# Weak-reaction correction to the depletion rate in a channel with one reactive wall

## The model

**Lecturer:** A gas flows at mean speed $U$ between two parallel plates a distance $H$ apart, and the lower plate consumes a precursor with a first-order rate constant $k$. Suppose the concentration $c$ were uniform across the gap. Per unit width, a slice of length $dx$ would receive $UHc$ molecules per unit time and lose $kc\,dx$ to the wall, so $c$ would fall as $\exp(-kx/UH)$. We shall find what replaces $k$ in this exponent when the precursor has to diffuse to the wall.

**Student:** A uniform concentration has no gradient, so it cannot deliver any flux to the wall. What are the premises of a consistent model?

**Lecturer:** There are five.

1. The gas is a steady, isothermal continuum of constant density between the planes $y=0$ and $y=H$, so $H$ is the full gap. Nothing varies across the width.
2. The precursor is dilute: it obeys Fick's law with a constant diffusivity $D$, and its consumption leaves the flow unchanged. It does not react in the gas.
3. The flow is laminar and developed, with no slip at the plates: $u(y)=6U(y/H)(1-y/H)$.
4. For $x>0$ the lower wall consumes $k\,c(x,0)$ molecules per unit area and time, with a constant $k>0$. The upper wall is inert.
5. Diffusion along the flow direction $x$ is left out.

Conservation of the precursor then reads

$$u\,\frac{\partial c}{\partial x}=D\,\frac{\partial^2c}{\partial y^2},\qquad D\,\frac{\partial c}{\partial y}\bigg|_{y=0}=k\,c(x,0),\qquad \frac{\partial c}{\partial y}\bigg|_{y=H}=0. \tag{1}$$

The wall condition has this sign because the diffusive flux $-D\,\partial c/\partial y$ must point toward negative $y$, into the lower plate.

**Student:** Now the concentration depends on $y$. On which concentration is an effective rate constant supposed to act?

**Lecturer:** On the bulk mean, the average weighted by the flow:

$$c_b(x)=\frac{1}{UH}\int_0^H u\,c\,dy. \tag{2}$$

With this definition $UHc_b$ is the number of molecules carried through a cross-section per unit time and width. Integrate (1) over the gap. The left side becomes $UH\,dc_b/dx$, and the right side becomes the difference of $D\,\partial c/\partial y$ between the upper and lower walls, which is $-k\,c(x,0)$. Hence

$$UH\,\frac{dc_b}{dx}=-k_{\rm eff}\,c_b,\qquad k_{\rm eff}\equiv k\,\frac{c(x,0)}{c_b(x)}. \tag{3}$$

So $k_{\rm eff}$ gives both the wall flux per unit bulk concentration and the rate of depletion along the channel.

## Why the effective rate constant becomes constant

**Student:** Equation (3) just renames the unknown wall concentration. Why should that ratio be independent of $x$?

**Lecturer:** It becomes so downstream, and a mode expansion shows it. Define

$$\eta=\frac yH,\qquad \xi=\frac{Dx}{UH^2},\qquad w(\eta)=6\eta(1-\eta),\qquad \mathrm{Da}=\frac{kH}{D},$$

where Da is the Damköhler number. Equation (1) turns into $w\,\partial_\xi c=\partial_\eta^2c$. A product $\phi(\eta)\,e^{-\lambda\xi}$ solves it, with its wall conditions, if

$$\phi''+\lambda w\phi=0,\qquad \phi'(0)=\mathrm{Da}\,\phi(0),\qquad \phi'(1)=0. \tag{4}$$

I shall write $\langle a,b\rangle=\int_0^1 w\,a\,b\,d\eta$. Since $\int_0^1w\,d\eta=1$, we have $\langle1,1\rangle=1$, and the bulk mean of any profile is $\langle1,c\rangle$.

Problem (4) is a Sturm–Liouville problem with separated boundary conditions and a continuous weight that is positive inside the interval. Its eigenvalues are therefore real and simple, $\lambda_0<\lambda_1<\dots$, and its eigenfunctions $\phi_n$ are orthogonal and complete in this inner product. The lowest eigenfunction has no node and can be taken positive. Multiplying (4) by $\phi$ and integrating by parts gives

$$\lambda\,\langle\phi,\phi\rangle=\int_0^1\phi'^2\,d\eta+\mathrm{Da}\,\phi(0)^2, \tag{5}$$

so every eigenvalue is positive. An inlet profile $c_{\rm in}(\eta)$ at $x=0$ evolves as

$$c=\sum_{n\ge0}\frac{\langle c_{\rm in},\phi_n\rangle}{\langle\phi_n,\phi_n\rangle}\,\phi_n(\eta)\,e^{-\lambda_n\xi}. \tag{6}$$

**Student:** Could the inlet profile miss the lowest mode altogether?

**Lecturer:** No. A concentration is non-negative and $\phi_0$ is positive, so $\langle c_{\rm in},\phi_0\rangle>0$ whenever any precursor enters. This mode decays most slowly, so the profile tends to the shape $\phi_0$. I call the region where it has that shape the developed region.

From now on $\phi$ and $\lambda$ without an index mean the lowest mode, normalised to unit bulk mean:

$$\langle1,\phi\rangle=1. \tag{7}$$

Integrating (4) over the gap gives $-\phi'(0)+\lambda=0$, that is, $\lambda=\mathrm{Da}\,\phi(0)$. By (3), the developed region then has

$$\frac{k_{\rm eff}}{k}=\phi(0)=\frac{\lambda}{\mathrm{Da}},\qquad c_b\propto e^{-x/L},\qquad L=\frac{UH}{k_{\rm eff}}. \tag{8}$$

I call $L$ the depletion length.

## The expansion for a weak reaction

**Student:** You still have to solve an equation with a variable coefficient and an unknown eigenvalue.

**Lecturer:** For small Da that reduces to integrating polynomials. At $\mathrm{Da}=0$ the lowest mode is $\phi=1$ with $\lambda=0$. This eigenvalue is simple, and Da enters the boundary condition linearly, so analytic perturbation theory gives power series near $\mathrm{Da}=0$:

$$\phi=1+\mathrm{Da}\,f(\eta)+O(\mathrm{Da}^2),\qquad \lambda=\ell_1\mathrm{Da}+\ell_2\mathrm{Da}^2+O(\mathrm{Da}^3).$$

Substituting them in $\lambda=\mathrm{Da}\,\phi(0)$ and comparing powers yields

$$\ell_1=1,\qquad \ell_2=f(0).$$

The first of these recovers the decay $\exp(-kx/UH)$ that we began with. The terms of order Da in (4) and (7) are

$$f''=-w,\qquad f'(0)=1,\qquad f'(1)=0,\qquad \langle1,f\rangle=0. \tag{9}$$

**Student:** That is a second-order equation with three conditions. Isn't it overdetermined?

**Lecturer:** One of the three has already been secured by $\ell_1=1$. Integrate from $\eta$ to the inert wall, using $f'(1)=0$:

$$f'(\eta)=\int_\eta^1w(s)\,ds=1-3\eta^2+2\eta^3\equiv g(\eta). \tag{10}$$

Here $g(0)=1$, so the condition at the reactive wall holds by itself. The function $g$ is the fraction of the flow that passes above the height $\eta$. At this order every streamline loses precursor at the same relative rate, and whatever is lost above $\eta$ has to diffuse down through that plane. The diffusive flux there is thus the fraction $g$ of the wall flux.

A second integration gives

$$f(\eta)=f(0)+P(\eta),\qquad P(\eta)=\int_0^\eta g\,ds=\eta-\eta^3+\tfrac12\eta^4.$$

The remaining condition, $\langle1,f\rangle=0$, fixes $f(0)=-\int_0^1wP\,d\eta$. Use $w=-g'$ and integrate by parts. The boundary terms vanish because $P(0)=0$ and $g(1)=0$, which leaves

$$f(0)=-\int_0^1g^2\,d\eta. \tag{11}$$

The square is

$$g^2=1-6\eta^2+4\eta^3+9\eta^4-12\eta^5+4\eta^6,$$

and term by term

$$\int_0^1g^2\,d\eta=1-2+1+\frac95-2+\frac47=\frac{13}{35}. \tag{12}$$

Since $k_{\rm eff}/k=\phi(0)=1+\mathrm{Da}\,f(0)+O(\mathrm{Da}^2)$, we obtain

$$\boxed{\,k_{\rm eff}=k\left[1-\frac{13}{35}\,\mathrm{Da}+O(\mathrm{Da}^2)\right],\qquad \mathrm{Da}=\frac{kH}{D}.\,} \tag{13}$$

The correction is negative because $f'=g\ge0$: the concentration rises away from the reactive wall, so the wall sees less precursor than the bulk mean.

**Student:** How much of that fraction comes from the parabola, and how much from your choice of average?

**Lecturer:** Both enter. The steps leading to (11) hold for any positive velocity profile of unit mean. For plug flow, $w=1$ and $g=1-\eta$, and the integral is $1/3$.

Now keep the parabola but refer the wall flux to the unweighted average across the gap. That average is $\int_0^1\phi\,d\eta=\phi(0)+\mathrm{Da}\int_0^1P\,d\eta+O(\mathrm{Da}^2)$, with

$$\int_0^1P\,d\eta=\frac12-\frac14+\frac1{10}=\frac7{20}.$$

The wall flux divided by it is $k[1-\tfrac7{20}\mathrm{Da}+O(\mathrm{Da}^2)]$. So $13/35$ belongs to parabolic flow, the bulk mean and a Damköhler number formed with the full gap.

## A bound on the remainder

**Student:** The symbol $O(\mathrm{Da}^2)$ could hide a large coefficient. At a given Da, how do I know the error of (13)?

**Lecturer:** We can enclose the eigenvalue between two bounds. Take any eigenfunction of (4) and integrate from $\eta$ to 1:

$$\phi_n'(\eta)=\lambda_n\int_\eta^1w(s)\,\phi_n(s)\,ds.$$

The wall condition gives $\phi_n(0)=\phi_n'(0)/\mathrm{Da}$. Integrate once more, from 0 to $\eta$, and exchange the order of the two integrations:

$$\phi_n(\eta)=\lambda_n\int_0^1G(\eta,s)\,w(s)\,\phi_n(s)\,ds,\qquad G(\eta,s)=\frac1{\mathrm{Da}}+\min(\eta,s). \tag{14}$$

The kernel $G$ is continuous and symmetric. The integral operator is therefore self-adjoint in our inner product, and its eigenvalues are the positive numbers $1/\lambda_n$, of which $1/\lambda_0$ is the largest.

Two theorems apply to such an operator. Rayleigh's principle says that the largest eigenvalue is at least the expectation value in any normalised function, and I choose the constant 1. The Hilbert–Schmidt identity says that the sum of the squared eigenvalues equals the weighted integral of the squared kernel. Thus

$$\frac1{\lambda_0}\ge\iint G\,w(\eta)\,w(s)\,d\eta\,ds,\qquad \frac1{\lambda_0^2}\le\sum_{n\ge0}\frac1{\lambda_n^2}=\iint G^2\,w(\eta)\,w(s)\,d\eta\,ds, \tag{15}$$

where the double integrals run over the unit square.

**Student:** Those integrals contain the minimum of two variables. Do they reduce to anything we have?

**Lecturer:** They reduce to integrals of $g^2$. For $r=1$ or 2, write $\min(\eta,s)^r$ as the integral of $r\,t^{r-1}$ over $0<t<\min(\eta,s)$. At fixed $t$, the region where both $\eta>t$ and $s>t$ has the weight $g(t)^2$. Therefore

$$\iint\min(\eta,s)^r\,w(\eta)\,w(s)\,d\eta\,ds=r\int_0^1t^{r-1}g(t)^2\,dt.$$

For $r=1$ this is $13/35$, by (12). For $r=2$ it is

$$2\left(\frac12-\frac32+\frac45+\frac32-\frac{12}7+\frac12\right)=\frac6{35}.$$

The inequalities (15) become

$$\frac1{\mathrm{Da}}+\frac{13}{35}\;\le\;\frac1{\lambda_0}\;\le\;\left(\frac1{\mathrm{Da}^2}+\frac{26}{35\,\mathrm{Da}}+\frac6{35}\right)^{1/2}. \tag{16}$$

Take reciprocals and divide by Da. For every $\mathrm{Da}>0$,

$$\left(1+\frac{26}{35}\mathrm{Da}+\frac6{35}\mathrm{Da}^2\right)^{-1/2}\le\frac{k_{\rm eff}}k\le\left(1+\frac{13}{35}\mathrm{Da}\right)^{-1}. \tag{17}$$

Both bounds begin as $1-\tfrac{13}{35}\mathrm{Da}$, which proves (13) a second time, without a series for the eigenfunction.

For $t\ge0$ we have $(1+t)^{-1/2}\ge1-t/2$ and $(1+t)^{-1}\le1-t+t^2$. Applied to the two sides of (17), these give

$$-\frac3{35}\mathrm{Da}^2\;\le\;\frac{k_{\rm eff}}k-\left(1-\frac{13}{35}\mathrm{Da}\right)\;\le\;\left(\frac{13}{35}\mathrm{Da}\right)^2. \tag{18}$$

Because $3/35<(13/35)^2$, the magnitude of the remainder is at most the square of the first-order correction.

**Student:** The linear formula turns negative for $\mathrm{Da}>35/13$. Does the wall then produce precursor?

**Lecturer:** No. The lower bound in (17) is positive at every Da, and at those values (18) allows a remainder larger than 1. Truncating (13) calls for $\mathrm{Da}\ll1$. The inequality that holds at every Da can be written, from the left half of (16), as

$$\frac1{k_{\rm eff}}\ge\frac1k+\frac{13H}{35D}.$$

However fast the surface reaction is, $k_{\rm eff}$ in the developed region therefore stays below $35D/(13H)$.

## The entrance region

**Student:** All this concerns the lowest mode. Might the precursor be used up before the higher modes have died away?

**Lecturer:** The same kernel bounds the higher eigenvalues. For a continuous symmetric kernel with positive eigenvalues, Mercer's theorem equates their sum to the weighted integral along the diagonal:

$$\sum_{n\ge0}\frac1{\lambda_n}=\int_0^1G(\eta,\eta)\,w\,d\eta=\frac1{\mathrm{Da}}+\frac12.$$

Subtract $1/\lambda_0$ and use the left half of (16):

$$\frac1{\lambda_1}\le\sum_{n\ge1}\frac1{\lambda_n}\le\frac12-\frac{13}{35}=\frac9{70}.$$

By (6), each higher mode decays relative to the lowest at least as fast as $e^{-x/x_d}$, where

$$x_d=\frac{UH^2}{D(\lambda_1-\lambda_0)}. \tag{19}$$

The depletion length is $L=UH^2/(D\lambda_0)$, and (16) implies $\lambda_0<\mathrm{Da}$. For $\mathrm{Da}<70/9$ it follows that

$$\frac{x_d}{L}=\frac{\lambda_0}{\lambda_1-\lambda_0}\le\frac{9\,\mathrm{Da}}{70-9\,\mathrm{Da}}.$$

For a weak reaction the profile thus relaxes over a small fraction of the depletion length.

**Student:** That fraction is of order Da, and so is your correction. Couldn't the entrance change $c_b$ by as much as the effect you are calculating?

**Lecturer:** Take a uniform inlet concentration $c_{\rm in}$ and form the bulk mean of (6):

$$\frac{c_b}{c_{\rm in}}=\sum_{n\ge0}B_n\,e^{-\lambda_n\xi},\qquad B_n=\frac{\langle1,\phi_n\rangle^2}{\langle\phi_n,\phi_n\rangle}\ge0.$$

Parseval's identity gives $\sum_nB_n=\langle1,1\rangle=1$. Dropping the higher terms lowers the sum, and replacing each $\lambda_n$ by $\lambda_0$ raises it, so

$$B_0\,e^{-x/L}\le\frac{c_b}{c_{\rm in}}\le e^{-x/L}.$$

The normalisation (7) makes $\phi-1$ orthogonal to 1. Hence

$$\frac1{B_0}=\langle\phi,\phi\rangle=1+\langle\phi-1,\phi-1\rangle=1+O(\mathrm{Da}^2).$$

The entrance changes $c_b$ by a relative amount of order $\mathrm{Da}^2$ at every $x$. Over one depletion length, the correction in (13) changes it by a relative amount of order Da.

## Axial diffusion

**Student:** Premise 5 still bothers me. A large $D$ makes Da small, but it also strengthens diffusion along the channel. What does leaving that out require?

**Lecturer:** Restore the term $D\,\partial^2c/\partial x^2$ on the right of (1), and define the Péclet number $\mathrm{Pe}=UH/D$. The scaled equation is $w\,\partial_\xi c=\partial_\eta^2c+\mathrm{Pe}^{-2}\partial_\xi^2c$. A mode $\phi\,e^{-\lambda\xi}$ now obeys

$$\phi''+\left(\lambda w+\frac{\lambda^2}{\mathrm{Pe}^2}\right)\phi=0,$$

with the same wall conditions. Integrate over the gap, keeping the normalisation (7):

$$\mathrm{Da}\,\phi(0)=\lambda+\frac{\lambda^2}{\mathrm{Pe}^2}\int_0^1\phi\,d\eta. \tag{20}$$

Follow the decaying mode whose $\lambda$ vanishes as $\mathrm{Da}\to0$ at fixed Pe. The new term is of order $\mathrm{Da}^2$, so $\ell_1=1$ and problem (9) for $f$ are unchanged. The terms of order $\mathrm{Da}^2$ in (20) give $f(0)=\ell_2+\mathrm{Pe}^{-2}$. The depletion rate of this mode is therefore

$$-UH\,\frac{d\ln c_b}{dx}=\frac{D\lambda}{H}=k\left[1-\left(\frac{13}{35}+\frac1{\mathrm{Pe}^2}\right)\mathrm{Da}+O(\mathrm{Da}^2)\right], \tag{21}$$

where the coefficient of the remainder depends on Pe.

**Student:** Then the two terms are of the same order in Da, and making the reaction weaker does not remove the axial one.

**Lecturer:** Correct. Their ratio is $35/(13\,\mathrm{Pe}^2)$, whatever the value of Da. The wall flux per unit bulk concentration, $k\phi(0)$, keeps the form (13). It differs from the depletion rate (21) because diffusion now carries part of the precursor along the channel, so (3) acquires another term.

Equation (13) thus gives the depletion rate in the developed region under premises 1 to 4, with $\mathrm{Da}\ll1$ and with premise 5 replaced by the condition $\mathrm{Pe}^2\gg35/13$.

## Tetraethoxysilane in nitrogen

**Student:** Can a low-pressure channel meet both conditions at once?

**Lecturer:** Take a model of tetraethoxysilane (TEOS) diluted in N$_2$ at $T=$ 900 K and $p=$ 400 Pa, with a gap $H=$ 20 mm and a mean speed $U=$ 5 m/s. We impose premises 1 to 5, so TEOS is lost by a single first-order step on the lower wall. The diffusivity at this temperature and pressure is assumed to be $D=$ 100 cm²/s.

Write the rate constant in terms of the Maxwell mean speed as

$$k=\frac{\gamma\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}},$$

where $k_B$ is Boltzmann's constant and the molecular mass is $m=$ 208.3 amu. This relation defines the reaction probability $\gamma$, for which we assume 0.001. The results rest on the assumed $D$ and $\gamma$ and are those of the model.

We find $\bar v=$ 302 m/s and $k=$ 7.56 cm/s. The Damköhler number is 0.151, and the Péclet number is 10. The first-order correction $\tfrac{13}{35}\mathrm{Da}$ lowers the rate constant by 5.62 %, to $k_{\rm eff}=$ 7.14 cm/s. The axial term $\mathrm{Da}/\mathrm{Pe}^2$ in (21) would lower the depletion rate by a further 0.15 % of $k$, which is 2.7 % of the first-order correction.

**Student:** Does a direct solution of (4), with no expansion in Da, agree with that value?

**Lecturer:** Apply the Rayleigh–Ritz method to (5), with the basis $\eta^i$ for $i=0,\dots,6$. The eigenvalues are the roots of $\det(A-\lambda S)=0$. The right side of (5) gives $A_{00}=\mathrm{Da}$ and $A_{ij}=ij/(i+j-1)$ for $i,j\ge1$, with the other entries zero. The left side gives $S_{ij}=6/[(i+j+2)(i+j+3)]$. The two lowest roots are $\lambda_0=$ 0.1431 and $\lambda_1=$ 14.0. With (8), the comparison is as follows.

| Treatment | $k_{\rm eff}/k$ | $L$ (m) |
|---|---|---|
| Uniform concentration across the gap | 1 | 1.3225 |
| First order, (13) | 0.94383 | 1.4012 |
| Lower bound on $k_{\rm eff}$ in (17) | 0.94649 | 1.3973 |
| Rayleigh–Ritz | 0.94655 | 1.3972 |
| Upper bound on $k_{\rm eff}$ in (17) | 0.94682 | 1.3968 |

The Rayleigh–Ritz ratio lies between the bounds. It exceeds the first-order ratio by 0.0027, within the limit of 0.0032 set by (18). The relaxation length (19) is 14 mm, or 1.0 % of the depletion length.

The ratio $k_{\rm eff}/k$ in the developed region depends on Da alone, and the figure compares its Rayleigh–Ritz value with the first-order formula (13). Both fall from the uniform-concentration value 1 with slope $-13/35$, and they still nearly coincide at the TEOS value $\mathrm{Da}=$ 0.151. For a faster reaction the Rayleigh–Ritz curve flattens while the straight line heads for zero, so the first-order formula increasingly underestimates $k_{\rm eff}$.

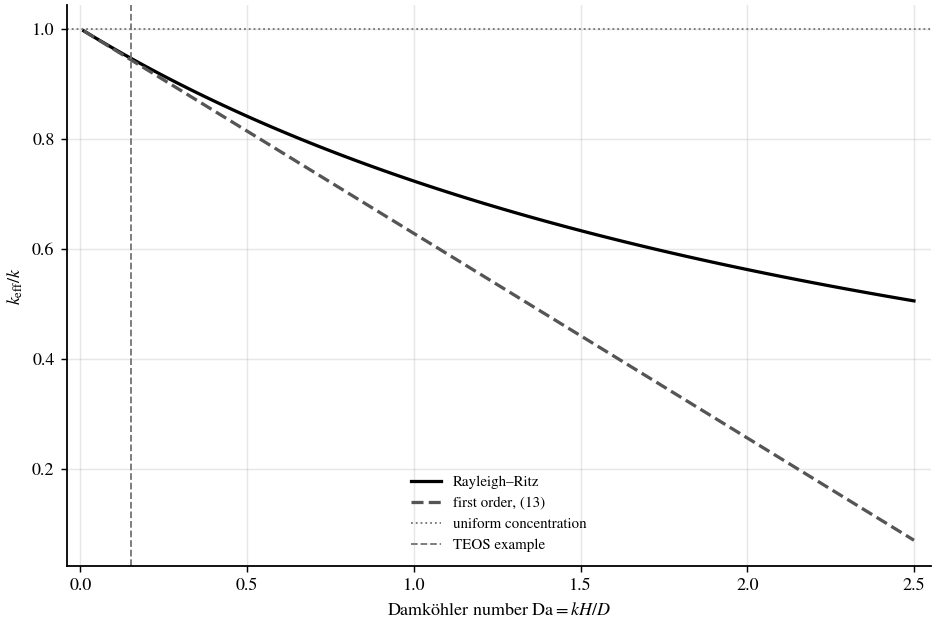

**Student:** And what does the correction do to the deposition along the plate?

**Lecturer:** Take a station in the developed region where the bulk mole fraction of TEOS is $X=$ 0.001. The ideal-gas law gives $c_b=Xp/(k_BT)=$ 3.22 × 10¹⁹ m⁻³. With the first-order $k_{\rm eff}$, the wall there consumes $k_{\rm eff}c_b=$ 2.30 × 10¹⁸ molecules per square metre and second, against 2.43 × 10¹⁸ for a uniform concentration.

The wall flux falls as $e^{-x/L}$. At a distance of 1 m farther downstream it retains 49.0 % of its value, against 46.9 % for a uniform concentration. Compared with a uniform concentration, the finite rate of diffusion across the gap thus lowers the deposition rate at a given bulk concentration and lengthens the distance over which the precursor is depleted.